\section*{Logarithmic drift of the threshold voltage: limits and scaling}

\subsection*{1. Model}

Conventions: $q>0$ is the elementary charge, $k$ the Boltzmann constant, $t$ the age since amorphisation and $t_0$ a reference age. Premises:
\begin{enumerate}
\item An amorphous plug of length $u$ and cross-section $A$ has a uniform temperature $T$ and a uniform field $V/u$, with $V>0$ the voltage across the plug.
\item Carriers of density $n$ hop with attempt frequency $f$ between traps a distance $s\le u$ apart along the field. The barrier $E_a$ has its top midway between traps. The field lowers the forward barrier and raises the backward one by $qVs/(2u)$, and the lowered barrier stays positive.
\item Ageing changes $E_a$ and leaves $u,A,s,n,f$ fixed. The low-field resistance drifts as $R(t)=R_0(t/t_0)^\nu$ with $\nu>0$. Ageing and reading take place at the same $T$, and reading does not alter the state.
\item The plug switches when the current reaches a value $I_{\rm th}$ that is independent of age.
\end{enumerate}
The current is $qnAs$ times the forward minus the backward hopping rate:
\begin{equation}
I=I_a\,e^{-E_a/kT}\left(e^{V/V_0}-e^{-V/V_0}\right),\qquad I_a=qnAsf,\qquad V_0=\frac{2kTu}{qs}.
\label{eq:hop}
\end{equation}
The backward term has relative size $e^{-2V/V_0}$. For $V\gg V_0$ the Poole law remains, $I\propto\exp[-E_a/kT+qVs/(2kTu)]$. The slope of \eqref{eq:hop} at $V=0$ is $1/R$, so
\begin{equation}
R=\frac{V_0}{2I_a}\,e^{E_a/kT},\qquad I=\frac{V_0}{R}\sinh\frac{V}{V_0}.
\label{eq:sinh}
\end{equation}
Premise 3 then fixes the growth of the barrier:
\begin{equation}
E_a(t)=E_a(t_0)+kT\varepsilon,\qquad \varepsilon\equiv\ln\frac{R}{R_0}=\nu\ln\frac{t}{t_0}.
\label{eq:eps}
\end{equation}

\subsection*{2. Dimensional analysis}

By \eqref{eq:sinh}, the parameters $n,A,f,E_a$ enter through $R$. Nine quantities remain: $V_{\rm th}$, $I_{\rm th}$, $R_0$, $kT/q$, $u$, $s$, $t$, $t_0$, $\nu$. They contain four independent dimensions: voltage, current, length and time. Buckingham's theorem leaves five groups:
\begin{equation}
\frac{qV_{\rm th}}{kT}=\Phi\!\left(\frac{qI_{\rm th}R_0}{kT},\ \frac{u}{s},\ \frac{t}{t_0},\ \nu\right).
\end{equation}
Setting $I=I_{\rm th}$ in \eqref{eq:sinh} collapses the five to two, $v$ and $x$:
\begin{equation}
v=\operatorname{arsinh}x,\qquad v\equiv\frac{V_{\rm th}}{V_0},\qquad x\equiv\frac{I_{\rm th}R}{V_0}=x_0e^{\varepsilon}.
\label{eq:master}
\end{equation}
Here $x_0$ and $v_0$ are the values at $t_0$. The group $x$ compares the ohmic estimate $I_{\rm th}R$ of the threshold with the Poole voltage $V_0$.

Since $dx/d\varepsilon=x$, we have $dv/d\varepsilon=x/\sqrt{1+x^2}=\tanh v$. The drift slope $S$ and the local threshold exponent $\nu_V$ are therefore
\begin{equation}
S\equiv\frac{dV_{\rm th}}{d\ln t}=\nu V_0\tanh v,\qquad
\nu_V\equiv\frac{d\ln V_{\rm th}}{d\ln t}=\nu\,\frac{\tanh v}{v}.
\label{eq:slope}
\end{equation}
Hence $S<\nu V_0$ and $\nu_V<\nu$. With $\coth^2v=1+x^{-2}$,
\begin{equation}
\frac{1}{S^2}=\frac{1}{(\nu V_0)^2}+\frac{1}{(\nu I_{\rm th}R)^2}.
\label{eq:quad}
\end{equation}
The smaller of the two voltages $V_0$ and $I_{\rm th}R$ controls the slope.

\subsection*{3. Large and small switching current}

\paragraph{High field, $x\gg1$.} Write $\operatorname{arsinh}x=\ln2x+\delta(x)$, with
\begin{equation}
\delta(x)=\ln\frac{1+\sqrt{1+x^{-2}}}{2}=\frac{1}{4x^2}+O(x^{-4}).
\label{eq:delta}
\end{equation}
Subtracting the thresholds at two ages gives $V_0[\varepsilon+\delta(x)-\delta(x_0)]$. The leading term is the logarithmic drift law:
\begin{equation}
\boxed{V_{\rm th}(t)-V_{\rm th}(t_0)\simeq\frac{2kTu}{qs}\,\nu\ln\frac{t}{t_0}}
\label{eq:log}
\end{equation}
It contains neither $I_{\rm th}$ nor $R_0$. The remainder, to be added to its right side, is
\begin{equation}
r=V_0\left[\delta(x)-\delta(x_0)\right]=-\frac{V_0}{4x_0^2}\left[1-\left(\frac{t_0}{t}\right)^{2\nu}\right]+O(V_0x_0^{-4}),\qquad t\ge t_0 .
\label{eq:rem}
\end{equation}
The function $\delta$ is positive and decreasing. The inequalities $\sqrt{1+y}<1+y/2$ and $\ln(1+y)<y$ for $y>0$ give $\delta<1/(4x^2)$. Thus $-V_0/(4x_0^2)<r\le0$ for all $t\ge t_0$: the logarithmic law overestimates the shift by a bounded amount. From \eqref{eq:slope},
\begin{equation}
S\simeq\nu V_0\left(1-\frac{1}{2x^2}\right),\qquad \nu_V\simeq\frac{\nu}{v}\left(1-2e^{-2v}\right).
\end{equation}

\paragraph{Low field, $x\ll1$.} With $\operatorname{arsinh}x=x-x^3/6+O(x^5)$,
\begin{equation}
V_{\rm th}\simeq I_{\rm th}R_0\left(\frac{t}{t_0}\right)^{\nu}\left(1-\frac{x^2}{6}\right),\qquad
S\simeq\nu V_0x\left(1-\frac{x^2}{2}\right),\qquad
\nu_V\simeq\nu\left(1-\frac{x^2}{3}\right).
\label{eq:low}
\end{equation}
To leading order the threshold follows the power law of the resistance.

\paragraph{Crossover.} The asymptotes $\nu V_0x$ and $\nu V_0$ of the slope meet at $x=1$, where $S=\nu V_0/\sqrt2$. This point is reached at the current or the age
\begin{equation}
I_\times=\frac{V_0}{R},\qquad t_\times=t_0\,x_0^{-1/\nu}.
\label{eq:cross}
\end{equation}
Ageing raises $x$, so it carries a cell towards the logarithmic regime.

\paragraph{Upper limit on the current.} At threshold the forward barrier is $B=E_a-kTv$. Equation \eqref{eq:hop} reads $I_{\rm th}=I_ae^{-B/kT}(1-e^{-2v})$, so
\begin{equation}
B=kT\left[\Lambda+\ln\left(1-e^{-2v}\right)\right],\qquad \Lambda\equiv\ln\frac{I_a}{I_{\rm th}}.
\label{eq:barrier}
\end{equation}
At high field $B\to kT\Lambda$, a constant: the extra voltage cancels the growth of $E_a$. Premise 2 requires $B>0$, that is $v<E_a/kT$, or
\begin{equation}
I_{\rm th}<I_{\max}=I_a\left(1-e^{-2E_a/kT}\right).
\end{equation}
Since $B$ increases with $v$, this condition persists once it is met. The logarithmic law thus holds in the current window $I_\times\ll I_{\rm th}<I_{\max}$.

The full slope \eqref{eq:slope} is compared with its asymptotes $\nu I_{\rm th}R_0$ and $\nu V_0$ at $t_0=1$~s, for currents below $I_{\max}$ in the model cell of Section 8, with $V_0=0.517$~V, $R_0=7.39$~M$\Omega$ and the assumed $\nu=0.1$ held fixed. The slope grows in proportion to $I_{\rm th}$ well below $I_\times=70.0$~nA and levels off at $119$~mV per decade above it. Ageing to $t=1 \times 10^{8}$~s lowers the crossover current to $11.1$~nA and leaves the plateau unchanged.

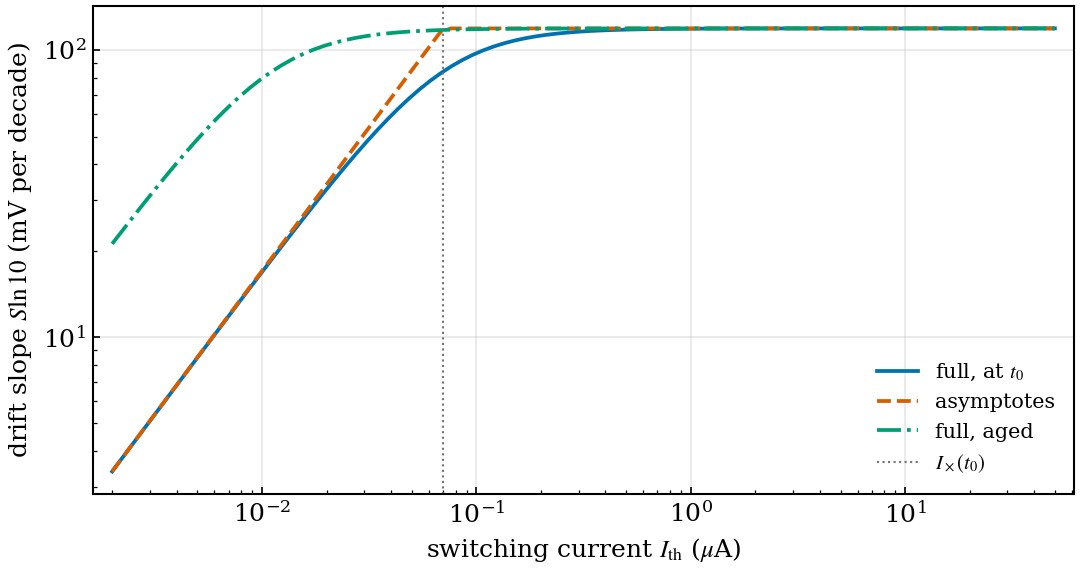

\subsection*{4. Small and large accumulated drift}

The exponent $\nu$ and the age enter \eqref{eq:master} through $\varepsilon$.

\paragraph{Small $\varepsilon$.} Differentiating $dv/d\varepsilon=\tanh v$ once more gives
\begin{equation}
v-v_0=\varepsilon\tanh v_0+\frac{\varepsilon^2}{2}\,\frac{\tanh v_0}{\cosh^2v_0}+O(\varepsilon^3).
\end{equation}
The curvature $\tanh v\,(1-\tanh^2v)$ peaks at $\tanh v=1/\sqrt3$ with the value $2/(3\sqrt3)$. By Taylor's theorem the linear term is then in error by at most $\varepsilon^2/(3\sqrt3)$, at any $x_0$. For $|\varepsilon|\ll1$ the drift is therefore linear in $\ln t$ in both field regimes, and a straight line over such a span does not establish $x\gg1$.

\paragraph{Large $\varepsilon$.} Once $x_0e^\varepsilon\gg1$,
\begin{equation}
v\simeq\varepsilon+\ln2x_0+\frac{e^{-2\varepsilon}}{4x_0^2},
\end{equation}
and the slope tends to $\nu V_0$ whatever the starting regime.

\paragraph{Logarithm against power law.} For $x_0\gg1$, the power law with the same value and slope at $t_0$ is $V_{\rm th}(t_0)(t/t_0)^{\nu/v_0}$. It exceeds the logarithmic law by
\begin{equation}
D=V_0v_0\left(e^{\varepsilon/v_0}-1-\frac{\varepsilon}{v_0}\right)=\frac{V_0\varepsilon^2}{2v_0}+O\!\left(\frac{V_0\varepsilon^3}{v_0^2}\right).
\label{eq:D}
\end{equation}
The excess becomes comparable with the shift itself at $\varepsilon\sim v_0$, where the threshold has doubled.

\subsection*{5. Very short and very long ages}

Equation \eqref{eq:eps} is unbounded as $t\to0$ and as $t\to\infty$. To obtain finite limits, replace the power law of premise 3 by a sum of independent first-order relaxations. Assume their time constants $\tau$ are spread uniformly in $\ln\tau$ between $\tau_1$ and $\tau_2\gg\tau_1$, and that each unit of $\ln\tau$ adds $\nu kT$ to $E_a$ when fully relaxed. Then $\varepsilon=\nu[G(t)-G(t_0)]$, with
\begin{equation}
G(t)=\int_{\tau_1}^{\tau_2}\left(1-e^{-t/\tau}\right)\frac{d\tau}{\tau}
=\operatorname{Ein}\frac{t}{\tau_1}-\operatorname{Ein}\frac{t}{\tau_2},\qquad
\operatorname{Ein}y=\int_0^y\frac{1-e^{-z}}{z}\,dz .
\end{equation}
Equation \eqref{eq:master} still holds, and the slope becomes
\begin{equation}
S=\nu V_0\tanh v\left(e^{-t/\tau_2}-e^{-t/\tau_1}\right).
\end{equation}
For small $y$, $\operatorname{Ein}y\simeq y-y^2/4$. For large $y$, $\operatorname{Ein}y\simeq\ln y+\gamma+e^{-y}/y$, with $\gamma$ Euler's constant. Dropping terms of relative order $\tau_1/\tau_2$,
\begin{equation}
G\simeq\begin{cases}
\dfrac{t}{\tau_1}\left(1-\dfrac{t}{4\tau_1}\right), & t\ll\tau_1,\\[2ex]
\ln\dfrac{t}{\tau_1}+\gamma+\dfrac{\tau_1}{t}e^{-t/\tau_1}-\dfrac{t}{\tau_2}, & \tau_1\ll t\ll\tau_2,\\[2ex]
\ln\dfrac{\tau_2}{\tau_1}-\dfrac{\tau_2}{t}e^{-t/\tau_2}, & t\gg\tau_2 .
\end{cases}
\label{eq:G}
\end{equation}
At high field the threshold first rises linearly in $t$, then logarithmically, and finally saturates. The middle line recovers premise 3. Its asymptote $\ln(t/\tau_1)+\gamma$ meets zero at $t=e^{-\gamma}\tau_1$ and the plateau at $t=e^{-\gamma}\tau_2$; these are the two crossover ages. Because $\tanh v<1$, the total rise is less than $\nu V_0\ln(\tau_2/\tau_1)$.

\subsection*{6. Geometry and trap spacing}

Return to the power law of premise 3. Equations \eqref{eq:sinh} and \eqref{eq:master} give
\begin{equation}
x=\frac{I_{\rm th}}{2qnAsf}\,e^{E_a/kT}=\frac12\,e^{E_a/kT-\Lambda}.
\label{eq:xmicro}
\end{equation}

\paragraph{Cross-section.} Here $x\propto I_{\rm th}/A$. At fixed current the crossover lies at $A_\times=xA$. Narrower lines are on the high-field side, and wider lines on the side of \eqref{eq:low}.

\paragraph{Length.} The length is absent from \eqref{eq:xmicro}. Hence $V_{\rm th}$ and $S$ are proportional to $u$, while $\nu_V$ and the threshold field $F_{\rm th}=2kTv/(qs)$ are independent of it. A length scale appears if a constant series resistance $R_s$ is assumed:
\begin{equation}
V_{\rm cell}=F_{\rm th}u+I_{\rm th}R_s,\qquad
\frac{d\ln V_{\rm cell}}{d\ln t}=\frac{\nu_V}{1+u_\times/u},\qquad
u_\times=\frac{I_{\rm th}R_s}{F_{\rm th}}.
\end{equation}
The terminal exponent is $\nu_V(1-u_\times/u)$ for $u\gg u_\times$ and $\nu_V(u/u_\times)(1-u/u_\times)$ for $u\ll u_\times$. The constant offset cancels in a difference of thresholds, so \eqref{eq:log} holds at the terminals as well.

\paragraph{Trap spacing.} Vary $s$ at fixed $R$, that is at fixed $nfs^2$. Then $x=s/s_\times$ with $s_\times=2kTu/(qI_{\rm th}R)$, and
\begin{equation}
V_{\rm th}\simeq\begin{cases}
I_{\rm th}R\left(1-\dfrac{s^2}{6s_\times^2}\right), & s\ll s_\times,\\[2ex]
\dfrac{2kTu}{qs}\left(\ln\dfrac{2s}{s_\times}+\dfrac{s_\times^2}{4s^2}\right), & s\gg s_\times .
\end{cases}
\end{equation}
The second branch is limited by $s\le u$ and $B>0$. The first shows that the $1/s$ growth of \eqref{eq:log} is cut off at $s_\times$. A spacing inferred from a slope by \eqref{eq:log} is $s_{\rm app}=2kTu\nu/(qS)$. By \eqref{eq:quad},
\begin{equation}
s_{\rm app}^2=s^2+s_\times^2,
\label{eq:sapp}
\end{equation}
so the inferred spacing is an upper bound on $s$.

\subsection*{7. Temperature}

Freeze the structure, so that $E_a$ is fixed, and vary the reading temperature. Take $n$, $f$ and $I_{\rm th}$ independent of $T$, with $\Lambda>0$. By \eqref{eq:xmicro}, $x=1$ at
\begin{equation}
T_\times=\frac{E_a}{k(\Lambda+\ln2)}.
\end{equation}
On the cold side, where $x\gg1$,
\begin{equation}
V_{\rm th}\simeq\frac{2u}{qs}\left(E_a-kT\Lambda\right)+V_0\,e^{-2(E_a/kT-\Lambda)}.
\label{eq:cold}
\end{equation}
The threshold falls linearly from $2uE_a/(qs)$, with coefficient $-2uk\Lambda/(qs)$ and an exponentially small correction. On the hot side $x$ decreases towards $e^{-\Lambda}/2$. Where $x\ll1$,
\begin{equation}
V_{\rm th}\simeq\frac{V_0}{2}\,e^{E_a/kT-\Lambda}\left[1-\frac{1}{24}e^{2(E_a/kT-\Lambda)}\right].
\end{equation}
Now let the cell age at $T_a$, with exponent $\nu$ there, and be read at $T$. The barrier grows by $\nu kT_a\ln(t/t_0)$, so the resistance exponent seen at $T$ is $\nu T_a/T$. Equation \eqref{eq:slope} becomes
\begin{equation}
S=\frac{2kT_au}{qs}\,\nu\tanh v .
\end{equation}
At high field the reading temperature cancels: the temperature in \eqref{eq:log} is that of ageing.

\subsection*{8. Numbers for a line cell}

Take a model of a GeTe line cell with $u=50$~nm, $T=300$~K and $t_0=1$~s. The following parameters are assumed, so the results are the model's and not those of GeTe:
\begin{itemize}
\item transport: $s=5$~nm, $E_a(t_0)=0.2$~eV, $n=10^{19}$~cm$^{-3}$, $f=10^{13}$~s$^{-1}$;
\item cell: $A=1000$~nm$^2$, $I_{\rm th}=2$~$\mu$A, $R_s=10$~k$\Omega$;
\item drift: $\nu=0.1$, $\tau_1=10^{-6}$~s, $\tau_2=10^{10}$~s.
\end{itemize}
They give $V_0=0.517$~V, $I_a=80.1$~$\mu$A, $\Lambda=3.69$ and $R_0=7.39$~M$\Omega$. Then $x_0=28.6$ and $V_{\rm th}(t_0)=2.09$~V, on the high-field side. The barrier at threshold is $B=95.4$~meV, so premise 2 is met.

The coefficient of the logarithmic law is $\nu V_0=51.7$~mV, or $119$~mV per decade. The remainder is bounded by $V_0/(4x_0^2)=0.158$~mV. From \eqref{eq:master}, \eqref{eq:log} and \eqref{eq:rem}:
\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $R$ (M$\Omega$) & $V_{\rm th}$ (V) & $V_0\varepsilon$ (mV) & $r$ (mV)\\
\hline
$100$ & $11.7$ & $2.33$ & $238$ & $-0.0951$\\
$1 \times 10^{4}$ & $18.6$ & $2.57$ & $476$ & $-0.133$\\
$1 \times 10^{6}$ & $29.4$ & $2.81$ & $714$ & $-0.148$\\
$1 \times 10^{8}$ & $46.6$ & $3.04$ & $952$ & $-0.154$\\
\hline
\end{tabular}
\end{center}
At the last age the matched power law \eqref{eq:D} lies $254$~mV above the logarithm. The term $-t/\tau_2$ of \eqref{eq:G} would lower the threshold there by $0.52$~mV.

Changing the assumed switching current moves the cell through the crossover. At $t_0$:
\begin{center}
\begin{tabular}{ccccc}
\hline
$I_{\rm th}$ ($\mu$A) & $x_0$ & $V_{\rm th}$ (V) & $S\ln10$ (mV per decade) & $\nu_V$\\
\hline
$0.010$ & $0.143$ & $0.0737$ & $16.8$ & $0.0993$\\
$0.10$ & $1.43$ & $0.597$ & $97.5$ & $0.0709$\\
$2.0$ & $28.6$ & $2.09$ & $119.0$ & $0.0247$\\
$10$ & $143$ & $2.92$ & $119.0$ & $0.0177$\\
\hline
\end{tabular}
\end{center}

Crossovers of the cell with $I_{\rm th}=2$~$\mu$A, one parameter varied at a time from its state at $t_0$:
\begin{itemize}
\item Current: $I_\times=70.0$~nA and $I_{\max}=80.1$~$\mu$A, which are $3.1$ decades apart.
\item Cross-section: $A_\times=2.86 \times 10^{4}$~nm$^2$.
\item Length: $F_{\rm th}=41.8$~V/$\mu$m and $u_\times=0.478$~nm. As $u_\times<s$, the plug takes most of the terminal voltage at every length that premise 2 allows.
\item Spacing, varied at fixed $R$ (that is, at fixed $nfs^2$): $s_\times=0.175$~nm. By \eqref{eq:sapp}, $s_{\rm app}$ exceeds $s$ by $0.061$\,\%.
\item Temperature: $T_\times=529$~K for the frozen structure. The linear part of \eqref{eq:cold} starts at $4$~V and has the coefficient $-6.36$~mV/K.
\item Age: \eqref{eq:cross} gives $t_\times=2.7 \times 10^{-15}$~s, which is shorter than $\tau_1$, so \eqref{eq:G} governs this limit. With the finite spectrum, $x$ starts from $6.78$ at $t=0$ and exceeds 1 at every age. The threshold rises from $1.35$~V to $3.25$~V, and its logarithmic stretch lies between the crossover ages $5.6 \times 10^{-7}$~s and $5.6 \times 10^{9}$~s.
\end{itemize}